# Office hours: when can holes damp the zone-centre optical phonon?

**Student:** Boron-doped diamond has holes, and holes couple to the optical phonon. So any hole density should damp it. Why would there be a window?

**Lecturer:** Because energy, wavevector and occupation all have to fit. Let me fix the premises first.

1. The valence-band top is a triplet of real orbital states $|x\rangle,|y\rangle,|z\rangle$, each with two spin states. Spin–orbit coupling is set to zero.
2. The bands are isotropic and parabolic. I count hole energies from the band edge, positive into the valence band. With $\hat k=\mathbf k/k$, the hole Hamiltonian is
$$H_0=\frac{\hbar^2k^2}{2m_h}\left(1-|\hat k\rangle\langle\hat k|\right)+\frac{\hbar^2k^2}{2m_l}|\hat k\rangle\langle\hat k| ,\qquad m_l<m_h .$$
3. The holes are independent particles in equilibrium, and $f$ denotes the occupation by holes. At $T=0$ all hole states below $E_F$ are filled.
4. The phonon has wavevector zero and angular frequency $\omega$. Its coupling to the holes is linear in the displacement, independent of $\mathbf k$, and weak enough for Fermi's golden rule.

The state $|\hat k\rangle$, with its orbital direction along $\mathbf k$, is the light hole. The two states perpendicular to it are heavy holes. Their energies are
$$E_h(k)=\frac{\hbar^2k^2}{2m_h},\qquad E_l(k)=\frac{\hbar^2k^2}{2m_l}.$$

## Where the window comes from

**Student:** A heavy hole could absorb the phonon and stay in the heavy band, at some larger $k$. That needs no light band.

**Lecturer:** It would need a change of wavevector. The displacement is the same in every cell, so the coupling conserves $\mathbf k$. Within one band, or between the two degenerate heavy bands, the energy change at fixed $\mathbf k$ is then zero, not $\hbar\omega$. What remains is the vertical step from heavy to light:
$$E_l(k)-E_h(k)=\frac{\hbar^2k^2}{2}\left(\frac1{m_l}-\frac1{m_h}\right)=\hbar\omega .$$
Define $1/\mu=1/m_l-1/m_h$, which is positive. The resonant wavevector is
$$k_\omega=\sqrt{\frac{2\mu\omega}{\hbar}} .$$

**Student:** That has a solution for every $\omega$. I still see no window.

**Lecturer:** Now use the occupations. At $T=0$ the heavy state at $k_\omega$ must hold a hole, and the light state there must be free of holes:
$$E_h(k_\omega)<E_F<E_l(k_\omega).$$
Since $\mu=m_lm_h/(m_h-m_l)$, the two energies are
$$E_h(k_\omega)=\hbar\omega\,\frac{\mu}{m_h}=\frac{\hbar\omega}{m_h/m_l-1},\qquad E_l(k_\omega)=\hbar\omega\,\frac{\mu}{m_l}=\frac{\hbar\omega}{1-m_l/m_h}.$$
The left inequality gives $\hbar\omega<E_F(m_h/m_l-1)$. The right one gives $\hbar\omega>E_F(1-m_l/m_h)$. Together,
$$\boxed{E_F\left(1-\frac{m_l}{m_h}\right)<\hbar\omega<E_F\left(\frac{m_h}{m_l}-1\right)}$$

**Student:** The lower limit bothers me. More holes should mean more absorbers, yet raising $E_F$ can push the phonon out of the window.

**Lecturer:** Look at the final state. If $E_F$ exceeds $E_l(k_\omega)$, the light state is already filled with a hole, and the Pauli principle blocks the step. If $E_F$ is below $E_h(k_\omega)$, there is no hole to start from. In terms of the Fermi wavevectors $k_{F,h}=\sqrt{2m_hE_F}/\hbar$ and $k_{F,l}=\sqrt{2m_lE_F}/\hbar$, the window reads
$$k_{F,l}<k_\omega<k_{F,h}.$$
The resonant sphere has to lie between the two Fermi spheres.

## Does the phonon connect the two bands?

**Student:** You assume that the matrix element is nonzero. Symmetry might forbid it.

**Lecturer:** Let us find it. Take the relative displacement of the two sublattices, $u$, along the cubic axis $z$. A twofold rotation about a cubic axis through an atom maps each sublattice onto itself, and under it the three orbital states transform like the coordinates $x,y,z$.

- The rotation about $z$ leaves $u$ unchanged but reverses the signs of $|x\rangle$ and $|y\rangle$. Elements between $|z\rangle$ and either of them must vanish.
- The rotation about $x$ reverses $u$. Diagonal elements do not change sign under it, although a coupling linear in $u$ must. They vanish too.
- The element between $|x\rangle$ and $|y\rangle$ changes sign under the rotation about $x$, as required. It survives.

With real orbitals and no spin–orbit coupling, the coupling matrix is real and symmetric. Hence
$$W=d_0u\left(|x\rangle\langle y|+|y\rangle\langle x|\right).$$
This defines my convention: $d_0$ is an energy per length of relative sublattice displacement.

**Student:** That mixes $x$ and $y$. It says nothing yet about heavy and light.

**Lecturer:** Let it act on the light state. Write $\hat k=(\sin\theta\cos\varphi,\sin\theta\sin\varphi,\cos\theta)$, and take the polar unit vectors $\hat\theta$ and $\hat\varphi$ as the two heavy states. Then
$$\frac{W|\hat k\rangle}{d_0u}=\sin^2\theta\sin2\varphi\,|\hat k\rangle+\sin\theta\cos\theta\sin2\varphi\,|\hat\theta\rangle+\sin\theta\cos2\varphi\,|\hat\varphi\rangle .$$
The first term stays in the light band. The other two are the amplitudes we need.

**Student:** Along $z$ they vanish, because $\sin\theta=0$.

**Lecturer:** Yes, and they also vanish along $[110]$, where $\theta=\pi/2$ and $\varphi=\pi/4$. Along $x$ the second amplitude is 1. The resonant sphere contains all directions, so we average the summed squares:
$$\left\langle\sin^2\theta\left(\cos^2\theta\sin^22\varphi+\cos^22\varphi\right)\right\rangle=\frac12\left\langle\sin^2\theta\,(1+\cos^2\theta)\right\rangle=\frac12\left(\frac23+\frac2{15}\right)=\frac25 .$$
The $\varphi$ average gave $1/2$ for each squared function of $2\varphi$. The coupling strength per spin is therefore $\frac25d_0^2u^2$, which is nonzero for $d_0\neq0$.

## One quantum of displacement

**Student:** What do you insert for $u$? The phonon is spread over the whole crystal.

**Lecturer:** Let the crystal have volume $\Omega$, mass density $\rho$ and $N$ primitive cells, with two atoms of mass $M$ in each. In the optical mode the centre of mass of each cell is at rest, so the relative coordinate has the reduced mass $M/2$. All $N$ cells move together, which makes the oscillator mass $NM/2$. Because $\rho\Omega=2NM$, this equals $\rho\Omega/4$. The harmonic oscillator then gives
$$|\langle1|u|0\rangle|^2=\frac{\hbar}{2(\rho\Omega/4)\omega}=\frac{2\hbar}{\rho\Omega\omega}\equiv u_0^2 .$$
For $n$ quanta, absorption carries the factor $nu_0^2$ and emission carries $(n+1)u_0^2$.

**Student:** Then emission is stronger than absorption. Shouldn't the phonon grow?

**Lecturer:** The occupations decide that. Write $f_h$ and $f_l$ for the values at $k_\omega$. The balance of loss and gain contains
$$nf_h(1-f_l)-(n+1)f_l(1-f_h)=n(f_h-f_l)-f_l(1-f_h).$$
The products $nf_hf_l$ cancel. The last term does not depend on $n$; it is spontaneous emission, which sets the equilibrium number $n_0$. For $f_h\neq f_l$ we have
$$\frac{dn}{dt}=-\gamma(n-n_0),\qquad n_0=\frac{f_l(1-f_h)}{f_h-f_l},$$
with $\gamma$ proportional to $f_h-f_l$. For Fermi functions whose energies differ by $\hbar\omega$, this $n_0$ is the Bose function $1/(e^{\hbar\omega/k_BT}-1)$, so the balance leads to thermal equilibrium.

## Counting the resonant states

**Lecturer:** The golden rule, with a factor 2 for spin, now gives
$$\gamma=\frac{2\pi}{\hbar}\cdot2\cdot\frac25d_0^2u_0^2\,\Omega\,J\,(f_h-f_l),\qquad J=\int\frac{d^3k}{(2\pi)^3}\,\delta\!\left(\hbar\omega-\frac{\hbar^2k^2}{2\mu}\right).$$

**Student:** You took the occupations out of the integral.

**Lecturer:** They depend on $k$ alone, and the delta function fixes $k=k_\omega$. For the same reason the angular average could be done separately. To find $J$, count the wavevectors per volume whose transition energy lies below $\varepsilon$:
$$\frac{1}{(2\pi)^3}\,\frac{4\pi}{3}\left(\frac{2\mu\varepsilon}{\hbar^2}\right)^{3/2}=\frac{1}{6\pi^2}\left(\frac{2\mu\varepsilon}{\hbar^2}\right)^{3/2}.$$
$J$ is the derivative of this count at $\varepsilon=\hbar\omega$:
$$J=\frac{1}{4\pi^2}\left(\frac{2\mu}{\hbar^2}\right)^{3/2}(\hbar\omega)^{1/2}=\frac{\mu k_\omega}{2\pi^2\hbar^2}.$$
Insert $J$ and $u_0^2$. The volume cancels:
$$\gamma=\frac{2\pi}{\hbar}\cdot\frac45d_0^2\cdot\frac{2\hbar}{\rho\omega}\cdot\frac{\mu k_\omega}{2\pi^2\hbar^2}\,(f_h-f_l)=\frac{8}{5\pi}\,\frac{d_0^2\mu k_\omega}{\rho\hbar^2\omega}\,(f_h-f_l).$$
With $k_\omega=\sqrt{2\mu\omega/\hbar}$ this becomes
$$\boxed{\gamma=\frac{8\sqrt2}{5\pi}\,\frac{d_0^2\,\mu^{3/2}}{\rho\,\hbar^{5/2}\,\omega^{1/2}}\,\bigl[f_h(k_\omega)-f_l(k_\omega)\bigr]}$$

**Student:** But $J$ grows as $\omega^{1/2}$. How can the width fall with $\omega$?

**Lecturer:** The squared displacement of one quantum falls as $\omega^{-1}$. The product goes as $\omega^{-1/2}$, at fixed $d_0$, $\rho$, masses and occupation difference.

**Student:** And is $\gamma$ the half width or the full width?

**Lecturer:** It is the decay rate of the quantum number, hence of the energy. Energy goes as amplitude squared, so the amplitude decays as $e^{-\gamma t/2}$. At detuning $\Delta$ from $\omega$, the line shape is
$$\int_0^\infty e^{-\gamma t/2}\cos(\Delta t)\,dt=\frac{\gamma/2}{\Delta^2+\gamma^2/4}.$$
It drops to half its maximum at $\Delta=\pm\gamma/2$. So $\gamma$ is the full width at half maximum in angular frequency, and $\hbar\gamma$ is the full width in energy.

## What temperature does to the edges

**Student:** You keep saying $T=0$. Does the window survive heating?

**Lecturer:** As a sharp window, no. Let $\zeta$ be the chemical potential of the holes, and define
$$y=\frac{\hbar\omega}{2k_BT},\qquad s=\frac{E_h(k_\omega)+E_l(k_\omega)-2\zeta}{2k_BT}.$$
The arguments of the two Fermi functions are $s-y$ and $s+y$, and their difference is
$$f_h-f_l=\frac{\sinh y}{\cosh y+\cosh s}.$$
For $T>0$ this is positive, so there is some damping on both sides of each edge. As $T\to0$ the larger of $y$ and $|s|$ decides. The difference tends to 1 for $|s|<y$ and to 0 for $|s|>y$. With $\zeta\to E_F$, the condition $|s|<y$ says that $E_F$ lies within $\hbar\omega/2$ of the midpoint between $E_h(k_\omega)$ and $E_l(k_\omega)$. That is the window again.

## Numbers for a model of boron-doped diamond

**Student:** Then show me a case. I know the hole density, not $E_F$.

**Lecturer:** Convert it. Two heavy bands and one light band, each with two spins, hold
$$p=\frac{2k_{F,h}^3+k_{F,l}^3}{3\pi^2},\qquad k_{F,l}=k_{F,h}\sqrt{m_l/m_h},$$
so that
$$k_{F,h}=\left[\frac{3\pi^2p}{2+(m_l/m_h)^{3/2}}\right]^{1/3},\qquad E_F=\frac{\hbar^2k_{F,h}^2}{2m_h}.$$

For the phonon I use the compiled diamond wavenumber of 1332 cm⁻¹ (arXiv:cond-mat/0412643), which corresponds to $\hbar\omega=$ 165 meV. The exercise gives $p=$ 3 × 10²⁰ cm⁻³ and $T=0$. The other parameters are assumed for the model: $m_h=$ 0.6 $m_e$, $m_l=$ 0.2 $m_e$, $d_0=$ 15 eV/Å and $\rho=$ 3.5 g/cm³, with $m_e$ the free-electron mass.

**Student:** So first $\mu$ and the resonant sphere. I get $\mu=$ 0.300 $m_e$ and $k_\omega=$ 1.14 nm⁻¹.

**Lecturer:** And the Fermi wavevectors are $k_{F,l}=$ 0.920 nm⁻¹ and $k_{F,h}=$ 1.59 nm⁻¹. The resonant sphere lies between them. In energies, $E_F=$ 161 meV, and the window runs from 108 meV to 323 meV. The phonon energy is inside.

**Student:** How far could I change the doping before the damping stops?

**Lecturer:** At the low-density edge $k_{F,h}=k_\omega$, and at the high-density edge $k_{F,l}=k_\omega$. Therefore
$$p_{\min}=\frac{k_\omega^3}{3\pi^2}\left[2+\left(\frac{m_l}{m_h}\right)^{3/2}\right],\qquad p_{\max}=p_{\min}\left(\frac{m_h}{m_l}\right)^{3/2}.$$
The model gives 1.10 × 10²⁰ cm⁻³ and 5.71 × 10²⁰ cm⁻³. Between these densities the occupation difference at $T=0$ is 1.

The plot below shows the two limits of the window at $T=0$ against the hole density, with $m_h=$ 0.6 $m_e$ and $m_l=$ 0.2 $m_e$ held fixed. Both limits rise with doping, while the phonon energy stays at 165 meV. The upper limit passes it at $p_{\min}$, which opens the window for the phonon, and the lower limit reaches it at $p_{\max}$, which closes it.

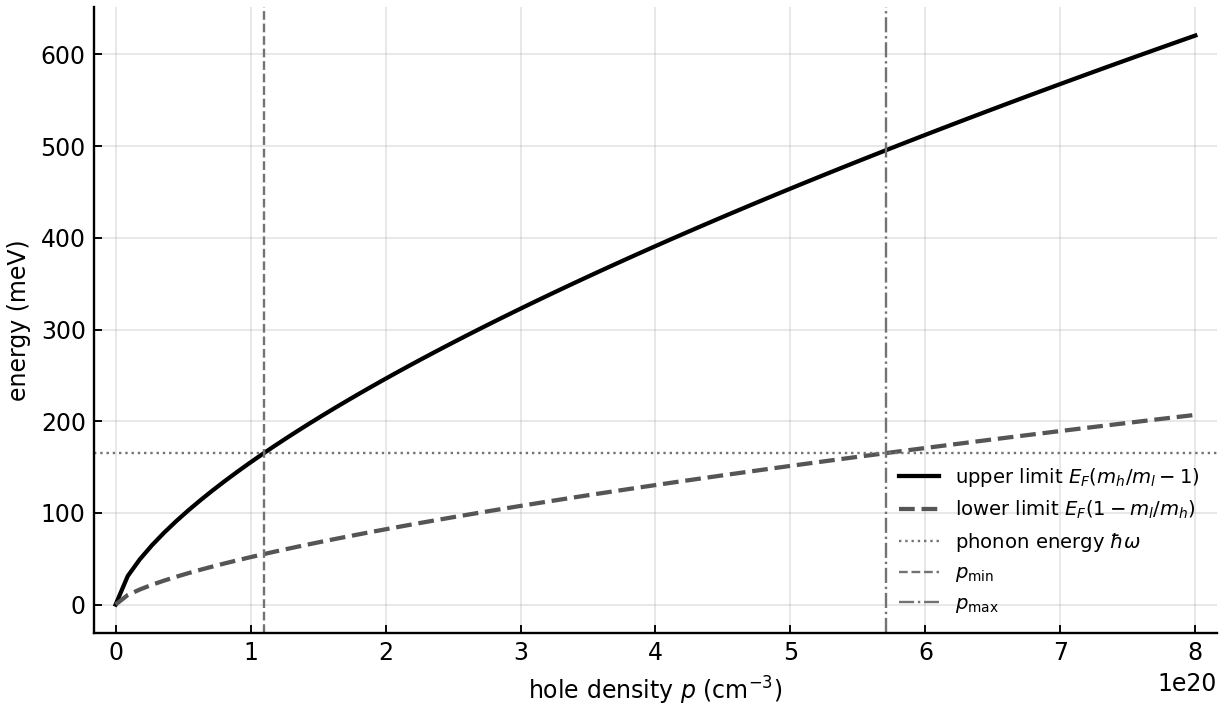

**Student:** Then the width inside the window does not depend on the density at all?

**Lecturer:** At $T=0$, with $\omega$, $d_0$, $\rho$ and the masses held fixed, it does not. It switches on at $p_{\min}$ and off at $p_{\max}$. The boxed rate gives $\gamma=$ 9.39 × 10¹² s⁻¹, or a full width $\hbar\gamma=$ 6.18 meV. As a wavenumber, $\gamma/(2\pi c)=$ 49.8 cm⁻¹. This is less than a tenth of the phonon energy, and it is the inter-valence-band contribution for the assumed parameters.